In a model crystal (simple cubic, one displacement per site), 1% of the atoms of mass $M$ are replaced by atoms of mass $M'$, with the springs unchanged. At fixed frequency, the full phonon scattering rate obeys

$$\frac1\tau\propto\frac{\varepsilon^2}{|1-\varepsilon X|^2},\qquad \varepsilon=1-\frac{M'}{M}.$$

The complex number $X=xG_0$, the perfect host's response at the defect site, is drawn in panel (b).

1. Which $M'/M$ gives the highest rate at 3 THz? Is it where the 3 THz curve in panel (c) peaks?
2. Which $M'/M$ does so at 2 THz?

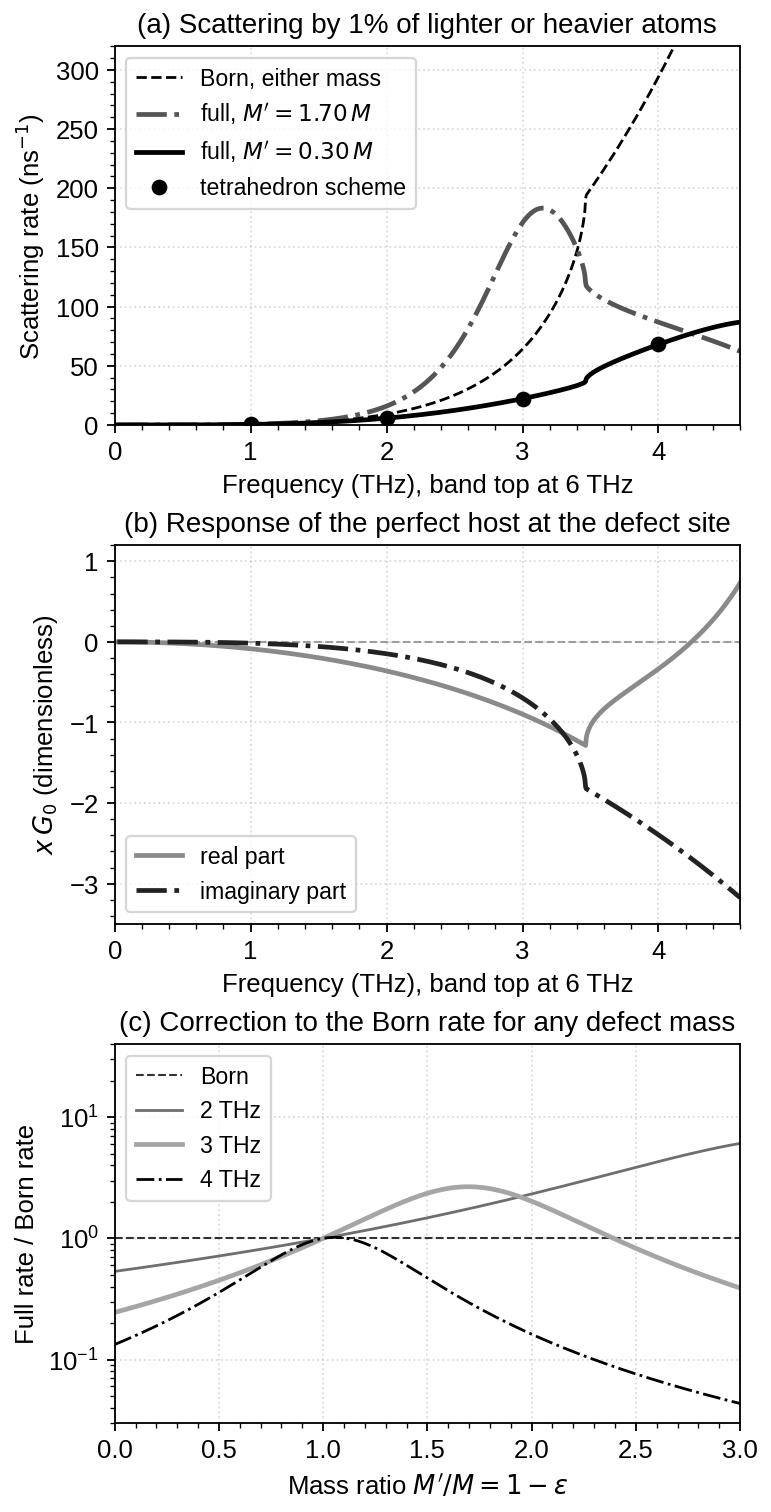

**Solution**

Divide numerator and denominator by $\varepsilon^2$:

$$\frac1\tau\propto\frac{1}{(1/\varepsilon-\mathrm{Re}\,X)^2+(\mathrm{Im}\,X)^2}.$$

Only $\varepsilon$ varies, so the rate is highest when $1/\varepsilon=\mathrm{Re}\,X$.

1. At 3 THz the solid curve in (b) reads about $-0.9$. Hence $\varepsilon\approx-1.1$ and $M'/M\approx2.1$. The curve in (c) peaks at a lighter mass, because it shows the rate divided by the Born rate. The Born rate itself grows as $\varepsilon^2$, which pushes the maximum of the full rate towards heavier atoms.

2. At 2 THz the reading lies between $-0.35$ and $-0.40$, so $M'/M=1+1/|\mathrm{Re}\,X|$ lies between 3.5 and 3.9, beyond the right edge of (c). On unchanged springs, it takes a heavier atom to resonate at the lower frequency.